# Orders of magnitude in the nuclear-motion Hamiltonian: the κ scheme

The terms that make up the vibrational and rotational energy of a molecule can be sorted by powers of one small number,

$$\kappa=\left(\frac{m_e}{M}\right)^{1/4},$$

where $m_e$ is the electron mass and $M$ is a nuclear mass. The power that belongs to a term follows from counting its vibrational and rotational operators.

## 1. Premises and conventions

**P1. One potential surface.** The nuclei move non-relativistically on the potential-energy surface $V$ of a single non-degenerate electronic state without electronic spin or orbital angular momentum. $V$ is the electronic energy at fixed nuclear positions, including the repulsion between the nuclei. This is the Born–Oppenheimer approximation.

**P2. A smooth minimum.** $V$ has a Taylor expansion about an equilibrium geometry, where we set $V=0$. All harmonic vibrational frequencies are positive. The molecule is diatomic or has a non-linear equilibrium geometry.

**P3. One mass parameter.** All nuclear masses are fixed multiples of $M$. For a diatomic molecule $M$ is the reduced mass $M_1M_2/(M_1+M_2)$. Changing $\kappa$ means changing $M$ on a fixed surface.

**P4. Low excitation.** The vibrational quantum numbers $v$ stay fixed as $\kappa\to0$. So does the rotational quantum number $J$, a case called "$J$ of order 1", until Section 8 lets it grow.

**P5. No resonance.** Up to the order considered, no combination of the harmonic frequencies with integer coefficients, not all zero, vanishes.

All spectroscopic constants are energies. In particular, $\omega$ is the vibrational quantum, $\hbar$ times the angular frequency. Dividing an energy by $hc$ gives its wavenumber in cm⁻¹. Angular momenta are measured in units of $\hbar$. We abbreviate

$$s=v+\tfrac12,\qquad y=J(J+1).$$

A quantity is "of order $\kappa^N$" if it equals $\kappa^N$ times a factor that stays bounded as $\kappa\to0$. That factor may be zero. All expansions are treated as formal power series in $\kappa$.

## 2. The electronic scale

Take the Bohr radius $a_0$ as the unit of length and the Hartree energy as the electronic energy scale:

$$a_0=\frac{4\pi\varepsilon_0\hbar^2}{m_ee^2},\qquad E_{\rm el}=\frac{\hbar^2}{m_ea_0^2}=\frac{e^2}{4\pi\varepsilon_0a_0}.$$

With distances in units of $a_0$, the Hamiltonian of electrons $i,j$ among fixed nuclei $A,A'$ of charge numbers $Z_A,Z_{A'}$ is

$$\frac{H_{\rm el}}{E_{\rm el}}=-\frac12\sum_i\nabla_i^2-\sum_{i,A}\frac{Z_A}{r_{iA}}+\sum_{i<j}\frac1{r_{ij}}+\sum_{A<A'}\frac{Z_AZ_{A'}}{R_{AA'}}.$$

No mass appears on the right. Hence $V/E_{\rm el}$ is a function of the nuclear positions, in units of $a_0$, that does not depend on $M$. Equilibrium distances are fixed multiples of $a_0$, and an $m$-th derivative of $V$ is a fixed multiple of $E_{\rm el}/a_0^m$.

The nuclear mass enters through the nuclear kinetic energy. Its scale over a distance $a_0$ is

$$\frac{\hbar^2}{Ma_0^2}=\frac{m_e}{M}E_{\rm el}=\kappa^4E_{\rm el}.\tag{1}$$

## 3. Amplitude, vibrational quantum and rotational constant

For a diatomic molecule, remove the centre-of-mass motion and separate the angles with spherical harmonics. The function $r$ times the radial wavefunction is then an eigenfunction of

$$H=-\frac{\hbar^2}{2M}\frac{d^2}{dr^2}+V(r)+\frac{\hbar^2y}{2Mr^2}.\tag{2}$$

By Section 2, the bond length $r_e$ and the force constant $f=V''(r_e)$ can be written as

$$r_e=\rho\,a_0,\qquad f=K\,\frac{E_{\rm el}}{a_0^2},$$

with pure numbers $\rho$ and $K$ that do not depend on $M$.

Introduce a dimensionless displacement $q$ and its momentum $p$ by

$$r=r_e+\ell q,\qquad p=-i\frac{d}{dq},\qquad [q,p]=i.$$

The kinetic energy and the quadratic part of $V$ become

$$\frac{\hbar^2}{2M\ell^2}\,p^2+\frac{f\ell^2}{2}\,q^2.$$

Choose the length $\ell$ so that the two coefficients are equal, which requires $\ell^4=\hbar^2/(Mf)$. The sum is then $\tfrac12\omega(p^2+q^2)$ with $\omega=f\ell^2$. This harmonic oscillator has levels $\omega s$, and its eigenfunctions in $q$ contain no parameter. By P4 the matrix elements of $q$ and $p$ are therefore of order 1, and $\ell$ sets the vibrational amplitude.

Inserting $f$ and using (1) gives

$$\ell=K^{-1/4}\,\kappa\,a_0,\qquad \omega=\hbar\sqrt{\frac fM}=K^{1/2}\,\kappa^2E_{\rm el}.\tag{3}$$

The fourth root in $\kappa$ thus comes from the condition on $\ell^4$. The rotational constant $B$ is the coefficient of $y$ in (2) at $r=r_e$:

$$B=\frac{\hbar^2}{2Mr_e^2}=\frac{\kappa^4E_{\rm el}}{2\rho^2}.\tag{4}$$

The electronic, vibrational and rotational energies form a ladder with a factor of order $\kappa^2$ between neighbouring rungs. The relative amplitude is

$$\lambda=\frac{\ell}{r_e}=\frac{\kappa}{\rho K^{1/4}},\qquad \lambda^2=\frac{2B}{\omega},\tag{5}$$

where the second relation follows from (3) and (4). Since $\lambda$ is a fixed multiple of $\kappa$, counting powers of $\lambda$ is the same as counting powers of $\kappa$.

## 4. Expanding the diatomic Hamiltonian

Let $\xi=(r-r_e)/r_e=\lambda q$ be the relative stretch of the bond, and write the Taylor series of the potential as

$$V=\tfrac12fr_e^2\,\xi^2\left(1+c_1\xi+c_2\xi^2+\dots\right).\tag{6}$$

The numbers $c_j$ describe the shape of the surface and do not depend on $M$. The prefactor follows from $fr_e^2=f\ell^2/\lambda^2=\omega/\lambda^2$.

The rotational energy in (2) is $By(1+\xi)^{-2}$, with $B=\tfrac12\omega\lambda^2$ and

$$(1+\xi)^{-2}=\sum_{j\ge0}(-1)^j(j+1)\,\xi^j.\tag{7}$$

Substituting $\xi=\lambda q$ in both series gives

$$\begin{aligned}\frac H\omega={}&\tfrac12(p^2+q^2)+\tfrac12c_1\lambda q^3+\tfrac12c_2\lambda^2q^4+\dots\\&+y\left(\tfrac12\lambda^2-\lambda^3q+\tfrac32\lambda^4q^2-\dots\right).\end{aligned}\tag{8}$$

Denote by $H_{mn}$ the part of a Hamiltonian that has degree $m$ in the vibrational operators $q,p$ and degree $n$ in the components of the angular momentum $\mathbf J$. Because $y$ is the eigenvalue of $\mathbf J^2$, each factor $y$ adds 2 to $n$.

The first line of (8) has $n=0$, and its term of degree $m$ carries $\lambda^{m-2}$. The second line has $n=2$, and its term of degree $m$ carries $\lambda^{m+2}$. Both lines obey the rule

$$H_{mn}\ \text{is of order}\ \kappa^{m+2n-2}\,\omega.\tag{9}$$

## 5. Non-linear molecules

A non-linear molecule has several normal modes $k$, and its vibrations can carry angular momentum. We use Watson's form of the nuclear-motion Hamiltonian. It holds under P1 for a non-linear equilibrium geometry, in body-fixed axes that satisfy the Eckart conditions:

$$H=\tfrac12\sum_k\omega_kp_k^2+V+(\mathbf J-\boldsymbol\pi)^{\mathsf T}\,\mathbf B(q)\,(\mathbf J-\boldsymbol\pi)+U.\tag{10}$$

The mass-weighted normal coordinates are $Q_k=\hbar q_k/\sqrt{\omega_k}$. The vibrational angular momentum $\boldsymbol\pi$ has components along the principal axes $g=1,2,3$,

$$\pi_g=\sum_{k,l}\zeta^g_{kl}\sqrt{\frac{\omega_l}{\omega_k}}\;q_kp_l.$$

The Coriolis coefficient $\zeta^g_{kl}$ is the $g$ component of $\sum_A\mathbf e_{Ak}\times\mathbf e_{Al}$, where $\mathbf e_{Ak}$ is the part of the normalised mode vector $k$ that belongs to nucleus $A$. The remaining quantities are

$$\mathbf B(q)=\frac{\hbar^2}{2}\,\tilde{\mathbf I}^{-1}\mathbf I_e\tilde{\mathbf I}^{-1},\qquad \tilde{\mathbf I}=\mathbf I_e+\tfrac12\sum_k\mathbf G_kQ_k,\qquad U=-\tfrac14\operatorname{tr}\mathbf B(q).$$

Here $\mathbf I_e$ is the equilibrium inertia tensor and $\mathbf G_k$ is the derivative of the inertia tensor with respect to $Q_k$ at equilibrium. The term $U$ is called the Watson pseudopotential.

**Step 1: frequencies and Coriolis coefficients.** By P3 and Section 2, the mass-weighted force-constant matrix is $E_{\rm el}/(Ma_0^2)$ times a fixed matrix. Its eigenvectors, and with them the $\zeta^g_{kl}$, do not depend on $\kappa$. Its eigenvalues are the squared angular frequencies, so by (1) every $\omega_k$ is a fixed multiple of $\kappa^2E_{\rm el}$. We let $\omega$ stand for any one of them. The ratios $\omega_l/\omega_k$ are fixed, and so $\boldsymbol\pi$ is of order 1 and of degree 2 in $q,p$.

**Step 2: the potential.** A nuclear displacement is a fixed linear combination of the $Q_k/\sqrt M$. In units of $a_0$, its scale is

$$\frac{\hbar}{a_0\sqrt{M\omega}}=\sqrt{\frac{\kappa^4E_{\rm el}}{\omega}}\propto\kappa.\tag{11}$$

The term of degree $m$ in $V$ is therefore of order $\kappa^mE_{\rm el}$, which is $\kappa^{m-2}\omega$. This is rule (9) with $n=0$. The quadratic term joins the kinetic term to give $H_{20}=\tfrac12\sum_k\omega_k(p_k^2+q_k^2)$.

**Step 3: the inertia tensor.** Define

$$\mathbf X=\tfrac12\,\mathbf I_e^{-1/2}\Big(\sum_k\mathbf G_kQ_k\Big)\mathbf I_e^{-1/2},\qquad \mathbf B_e=\frac{\hbar^2}{2}\,\mathbf I_e^{-1}.$$

Then $\tilde{\mathbf I}=\mathbf I_e^{1/2}(1+\mathbf X)\mathbf I_e^{1/2}$, and inverting this product gives

$$\mathbf B(q)=\mathbf B_e^{1/2}\,(1+\mathbf X)^{-2}\,\mathbf B_e^{1/2}.\tag{12}$$

The inertia tensor is quadratic in the mass-weighted positions, so $\mathbf I_e\propto Ma_0^2$ and $\mathbf G_k\propto\sqrt M\,a_0$. By (1), the principal values $B_g$ of $\mathbf B_e$ are of order $\kappa^4E_{\rm el}$, or $\kappa^2\omega$. The matrix $\mathbf X$ is linear in the $q_k$ and has the scale (11), so it is of order $\kappa$. Expanding (12) with the series (7) shows that the part of $\mathbf B(q)$ of degree $j$ in $q$ is of order $\kappa^{j+2}\omega$.

**Step 4: counting.** A term from the third part of (10) contains $j$ factors of $\mathbf X$, $n$ factors of $\mathbf J$ and $2-n$ factors of $\boldsymbol\pi$, with $n=0$, 1 or 2. Its vibrational degree is

$$m=j+2(2-n).$$

Its power of $\kappa$ is $j+2$, which equals $m+2n-2$. Rule (9) holds again. In particular, $j=0$ and $n=1$ give the Coriolis coupling

$$H_{21}=-2\sum_gB_gJ_g\pi_g,$$

whose coefficients $B\zeta$ are of order $\kappa^2\omega$.

**Step 5: the pseudopotential.** The leading part of $U$ is the constant $-\tfrac14(B_1+B_2+B_3)$, of order $\kappa^2\omega$. Its part of degree $j$ in $q$ is of order $\kappa^{j+2}\omega$. Although $U$ contains no $\mathbf J$, it therefore counts like a term with $n=2$. It lies a factor $\kappa^4$ below the term of the same degree in $V$, and we list it separately.

## 6. Perturbation theory preserves the rule

Terms such as $H_{30}$ and $H_{12}$ couple different vibrational states. The constants in an energy formula are the coefficients that remain after these couplings have been removed, so we must show that the removal respects (9).

Give a product of operators the **weight** $w=m+2n$. Call a dimensionless operator **regular** if each of its products of weight $w$ has a coefficient of order $\kappa^{w-2}$. By Sections 4 and 5, $H/\omega$ is regular. This includes $U$, whose extra factor $\kappa^4$ is bounded.

The commutation relations are

$$[q_k,p_l]=i\delta_{kl},\qquad [J_1,J_2]=-iJ_3\quad\text{and cyclic},$$

with the minus sign that belongs to body-fixed components. Using the first relation lowers $m$ by 2. Using the second lowers $n$ by 1. Either one lowers the weight by 2, so reordering the factors of a regular operator leaves it regular.

Now take two products of weights $w$ and $w'$. Their commutator is the difference of two orderings of the same factors, so each surviving term has used at least one commutation relation. Its weight is at most $w+w'-2$. Its coefficient is of order

$$\kappa^{w-2}\,\kappa^{w'-2}=\kappa^{(w+w'-2)-2}.$$

Hence **the commutator of two regular operators is regular**.

To remove a coupling, apply a unitary transformation, which leaves the energy levels unchanged:

$$e^{iS}He^{-iS}=H+i[S,H]-\tfrac12[S,[S,H]]+\dots\tag{13}$$

Write $q_k$ and $p_k$ in terms of raising and lowering operators. A term $T$ that changes the vibrational quantum numbers by $\Delta v_k$ then satisfies

$$[H_{20},T]=\Delta\,T,\qquad \Delta=\sum_k\omega_k\,\Delta v_k.$$

Including $-iT/\Delta$ in $S$ adds $-T$ to $i[S,H_{20}]$ and cancels the coupling. The Hermitian conjugate of $T$ is treated in the same way, which makes $S$ Hermitian.

By P5, $\Delta$ is a fixed non-zero multiple of $\omega$, so $S$ is regular. Every coupling carries at least one power of $\kappa$, so the new terms in (13) are of higher order than the term removed, and the procedure can be repeated order by order. Each step consists of commutators of regular operators. The resulting effective Hamiltonian conserves every $v_k$ and still obeys (9).

A product that conserves every $v_k$ has equal numbers of raising and lowering operators for each mode. It is therefore a polynomial in the $s_k=v_k+\tfrac12$, and each factor $s_k$ adds 2 to $m$. For a diatomic molecule the levels take the form

$$E(v,J)=Y+\omega s-xs^2+By-\alpha sy-Dy^2+\dots\tag{14}$$

This equation fixes the signs of the constants, and $Y$ is a shift common to all levels. Rule (9) gives their orders:

- The anharmonicity constant $x$ has $(m,n)=(4,0)$ and is of order $\kappa^2\omega$.
- The vibration–rotation constant $\alpha$ has $(m,n)=(2,2)$ and is of order $\kappa^4\omega$.
- The centrifugal distortion constant $D$ has $(m,n)=(0,4)$ and is of order $\kappa^6\omega$.

The corresponding constants of a non-linear molecule carry mode and axis labels. They have the same degrees and hence the same orders.

## 7. The diatomic constants in closed form

Rayleigh–Schrödinger perturbation theory applied to (8) supplies the factors in front of these powers. With $q=(\hat a+\hat a^\dagger)/\sqrt2$, where $\hat a$ is the lowering operator, the oscillator matrix elements are

$$\langle v+1|q|v\rangle=\sqrt{\frac{v+1}{2}},\qquad \langle v+1|q^3|v\rangle=3\left(\frac{v+1}{2}\right)^{3/2},$$

$$\langle v+3|q^3|v\rangle=\sqrt{\frac{(v+1)(v+2)(v+3)}{8}},$$

$$\langle v|q^2|v\rangle=s,\qquad \langle v|q^4|v\rangle=\tfrac32s^2+\tfrac38.$$

Odd powers of $q$ have no diagonal elements and first contribute in second order, through the sums

$$\Sigma(F,F')=\sum_{v'\ne v}\frac{\langle v|F|v'\rangle\langle v'|F'|v\rangle}{v-v'}.$$

Adding the contributions from $v'=v\pm1$ and $v'=v\pm3$ gives

$$\Sigma(q,q)=\frac v2-\frac{v+1}{2}=-\frac12,$$

$$\Sigma(q,q^3)=\tfrac34\left[v^2-(v+1)^2\right]=-\tfrac32s,$$

$$\begin{aligned}\Sigma(q^3,q^3)&=\tfrac98\left[v^3-(v+1)^3\right]+\tfrac1{24}\left[v(v-1)(v-2)-(v+1)(v+2)(v+3)\right]\\&=-\tfrac{15}{4}s^2-\tfrac7{16}.\end{aligned}$$

**Anharmonicity.** At order $\lambda^2$, the part of $E/\omega$ without $y$ comes from $H_{40}$ in first order and $H_{30}$ in second order:

$$\lambda^2\left[\tfrac12c_2\left(\tfrac32s^2+\tfrac38\right)-\tfrac14c_1^2\left(\tfrac{15}{4}s^2+\tfrac7{16}\right)\right].$$

Using $\omega\lambda^2=2B$ and comparing with (14),

$$x=\tfrac32B\left(\tfrac54c_1^2-c_2\right),\qquad Y=\tfrac1{32}B\left(12c_2-7c_1^2\right).\tag{15}$$

**Vibration–rotation interaction.** At order $\lambda^4$, the part linear in $y$ comes from $H_{22}$ in first order and from the cross term of $H_{12}$ with $H_{30}$, which occurs twice in the second-order sum:

$$\tfrac32\lambda^4ys+2\left(-\lambda^3y\right)\left(\tfrac12c_1\lambda\right)\left(-\tfrac32s\right)=\tfrac32(1+c_1)\,\lambda^4sy.$$

With $\omega\lambda^4=4B^2/\omega$,

$$\alpha=-\frac{6B^2}{\omega}\,(1+c_1).\tag{16}$$

**Centrifugal distortion.** The term $H_{02}$ is a constant for given $J$ and couples no states. The lowest contribution in $y^2$ therefore comes from $H_{12}$ taken twice, and equals $\lambda^6y^2\,\Sigma(q,q)=-\tfrac12\lambda^6y^2$. With $\omega\lambda^6=8B^3/\omega^2$,

$$D=\frac{4B^3}{\omega^2}.\tag{17}$$

Since $B/\omega$ is of order $\kappa^2$, equations (15) to (17) reproduce the orders $\kappa^2\omega$, $\kappa^4\omega$ and $\kappa^6\omega$ found by counting.

The Hamiltonian (8) is unchanged when $\lambda$ and $q$ both change sign. Its levels are therefore even in $\lambda$, and successive orders of the energy differ by a factor of order $\kappa^2$.

## 8. Fast rotation and the complete scheme

Rule (9) gives the size of the coefficient in $H_{mn}$. The size of the term itself also depends on $J$, because the matrix elements of $n$ angular-momentum components grow as $J^n$.

Let $J$ be of order $1/\kappa$, so that the rotational energy $By$ is of the same order as $\omega$. Each factor of $\mathbf J$ then removes one power of $\kappa$, and

$$H_{mn}\ \text{is of order}\ \kappa^{m+n-2}\,\omega\qquad(J\ \text{of order}\ 1/\kappa).\tag{18}$$

The closed forms confirm this change of ranking. At $y=\omega/B$, equations (16) and (17) give $\alpha y=-6(1+c_1)B$ and $Dy^2=4B$. Both are now of order $\kappa^2\omega$, like $x$.

If $J$ is of order $1/\kappa^2$, the exponent becomes $m-2$ for every $n$, and $\kappa$ no longer ranks the powers of $\mathbf J$.

Under P1 to P5 the result is as follows. Amplitudes are of order $\kappa r_e$, the vibrational quantum is of order $\kappa^2E_{\rm el}$, and the rotational constant is of order $\kappa^4E_{\rm el}$. In units of $\omega$, the terms of the Hamiltonian have these orders:

| Term | Meaning | $J$ of order 1 | $J$ of order $1/\kappa$ |
|---|---|---|---|
| $H_{20}$ | harmonic vibration, $\omega$ | 1 | 1 |
| $H_{30}$ | cubic potential | $\kappa$ | $\kappa$ |
| $H_{40}$ | anharmonicity, $x$ | $\kappa^2$ | $\kappa^2$ |
| $H_{02}$ | rigid rotation, $B$ | $\kappa^2$ | 1 |
| $H_{21}$ | Coriolis coupling, $B\zeta$ | $\kappa^2$ | $\kappa$ |
| $U$ | pseudopotential (Step 5) | $\kappa^2$ | $\kappa^2$ |
| $H_{12}$ | centrifugal force on the bonds | $\kappa^3$ | $\kappa$ |
| $H_{22}$ | vibration–rotation, $\alpha$ | $\kappa^4$ | $\kappa^2$ |
| $H_{04}$ | centrifugal distortion, $D$ | $\kappa^6$ | $\kappa^2$ |

## 9. Numerical illustration: H₂ versus D₂

By Section 2, H₂ and D₂ share one potential surface, so replacing one by the other changes $\kappa$ and leaves $\rho$, $K$ and the $c_j$ fixed. Their Hamiltonian is (2), which contains neither a Coriolis term nor $U$.

The nuclear masses are given as 1.007276 amu and 2.013553 amu, and $M$ is half the nuclear mass. Then $\kappa_{\rm H}$ = 0.1817 and $\kappa_{\rm D}$ = 0.1528, with the ratio $\eta=\kappa_{\rm D}/\kappa_{\rm H}$ = 0.8410. A constant of order $\kappa^N\omega$ is of order $\kappa^{N+2}E_{\rm el}$, so its leading value changes by the factor $\eta^{N+2}$.

For the surface we take a Morse model,

$$V=W\left(1-e^{-\beta(r-r_e)}\right)^2,$$

with an assumed well depth $W$ = 4.7 eV, an assumed range parameter $\beta$ = 20 1/nm and an assumed bond length $r_e$ = 0.075 nm. The amplitudes and energies below are those of this model.

With $b=\beta r_e$ = 1.5, the expansion is $V=Wb^2\xi^2\left(1-b\xi+\tfrac7{12}b^2\xi^2-\dots\right)$. Comparison with (6) gives $f=2W\beta^2$, $c_1=-b$ and $c_2=\tfrac7{12}b^2$. Equations (15) and (16) reduce to $x=Bb^2$ and $\alpha=6B^2(b-1)/\omega$.

The table lists each quantity, its scale in the scheme, and the prefactor obtained by dividing the quantity by that scale. The prefactor is the same for both molecules.

| Quantity | H₂ model | D₂ model | Ratio D₂/H₂ | Scale | Prefactor |
|---|---|---|---|---|---|
| $\ell$ (nm) | 0.0122 | 0.0103 | $\eta$ = 0.841 | $\kappa r_e$ | 0.895 |
| $\omega$ (cm⁻¹) | 4506 | 3187 | $\eta^2$ = 0.707 | $\kappa^2E_{\rm el}$ | 0.622 |
| $B$ (cm⁻¹) | 59.5 | 29.8 | $\eta^4$ = 0.500 | $\kappa^2\omega$ | 0.400 |
| $x$ (cm⁻¹) | 134 | 67.0 | $\eta^4$ = 0.500 | $\kappa^2\omega$ | 0.900 |
| $\alpha$ (cm⁻¹) | 2.36 | 0.834 | $\eta^6$ = 0.354 | $\kappa^4\omega$ | 0.480 |
| $D$ (cm⁻¹) | 0.0415 | 0.0104 | $\eta^8$ = 0.250 | $\kappa^6\omega$ | 0.256 |

In the H₂ model, $\omega$ exceeds $D$ by a factor of 1.1 × 10⁵, while every prefactor lies between 1/5 and 1.

The effect of fast rotation appears in the same model. At $J=1$ the term $Dy^2$ is 0.166 cm⁻¹. At $J$ = 8, where $By/\omega$ = 0.95, it is 215 cm⁻¹ and exceeds $x$.

The change of ranking from rule (9) to rule (18) is seen by plotting $By$, $\alpha y$ and $Dy^2$ of the H₂ model against $J$, treated as continuous, with $\omega$ and $x$ as horizontal lines. At $J=1$ the three terms lie far apart, but a little above $J=1/\kappa$ = 5.5, $By$ reaches $\omega$ while $\alpha y$ and $Dy^2$ reach $x$ (that these two do so at the same point is an accident of $b$ = 1.5). Near $J=1/\kappa^2$ = 30, $Dy^2$ is comparable to $By$ itself, and $\kappa$ no longer ranks the powers of $\mathbf J$.

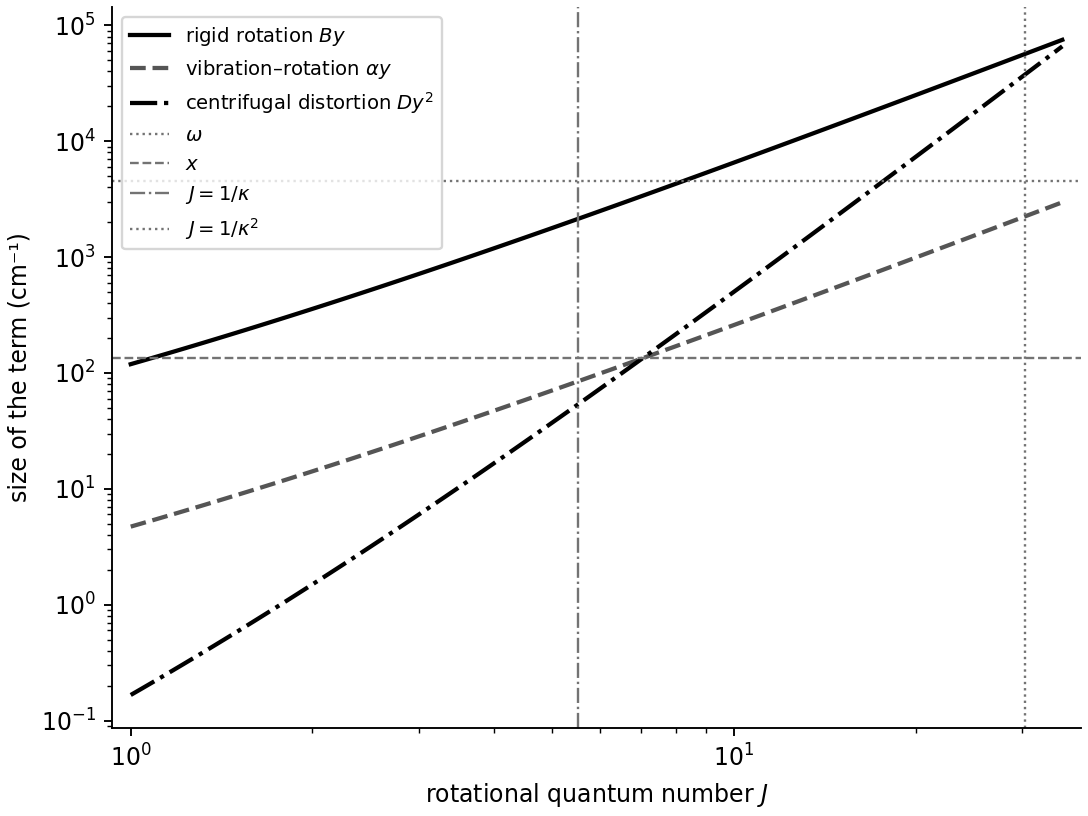

To check the constants, we diagonalise (2) without expanding either $V$ or $1/r^2$. The basis consists of sinc functions on a uniform grid in $q$, from −4.8 to 9.2 in steps of 0.4. According to (14), the following differences of levels isolate the three constants:

$$x_{\rm num}=-\tfrac12\left[E(2,0)-2E(1,0)+E(0,0)\right],$$

$$\alpha_{\rm num}=\tfrac12\left[E(0,1)-E(0,0)-E(1,1)+E(1,0)\right],$$

$$D_{\rm num}=\tfrac1{24}\left[3E(0,1)-E(0,2)-2E(0,0)\right].$$

| From the levels (cm⁻¹) | H₂ model | D₂ model |
|---|---|---|
| $x_{\rm num}$ | 134 | 67.0 |
| $\alpha_{\rm num}$ | 2.48 | 0.866 |
| $D_{\rm num}$ | 0.0419 | 0.0105 |

The values of $x_{\rm num}$ reproduce (15), and the relative difference between $D_{\rm num}$ and (17) is smaller than $\kappa^2$ for each molecule.

The scheme also predicts how the difference between $\alpha_{\rm num}$ and (16) scales. The first omitted term that enters $\alpha_{\rm num}$ is proportional to $s^2y$. It has $(m,n)=(4,2)$ and is of order $\kappa^6\omega$, a factor $\kappa^2$ below $\alpha$. The relative difference should therefore shrink by about $\eta^2$ from H₂ to D₂. It is 5.4 % in the H₂ model and 3.8 % in the D₂ model, a ratio of 0.705 against the predicted $\eta^2$ = 0.707.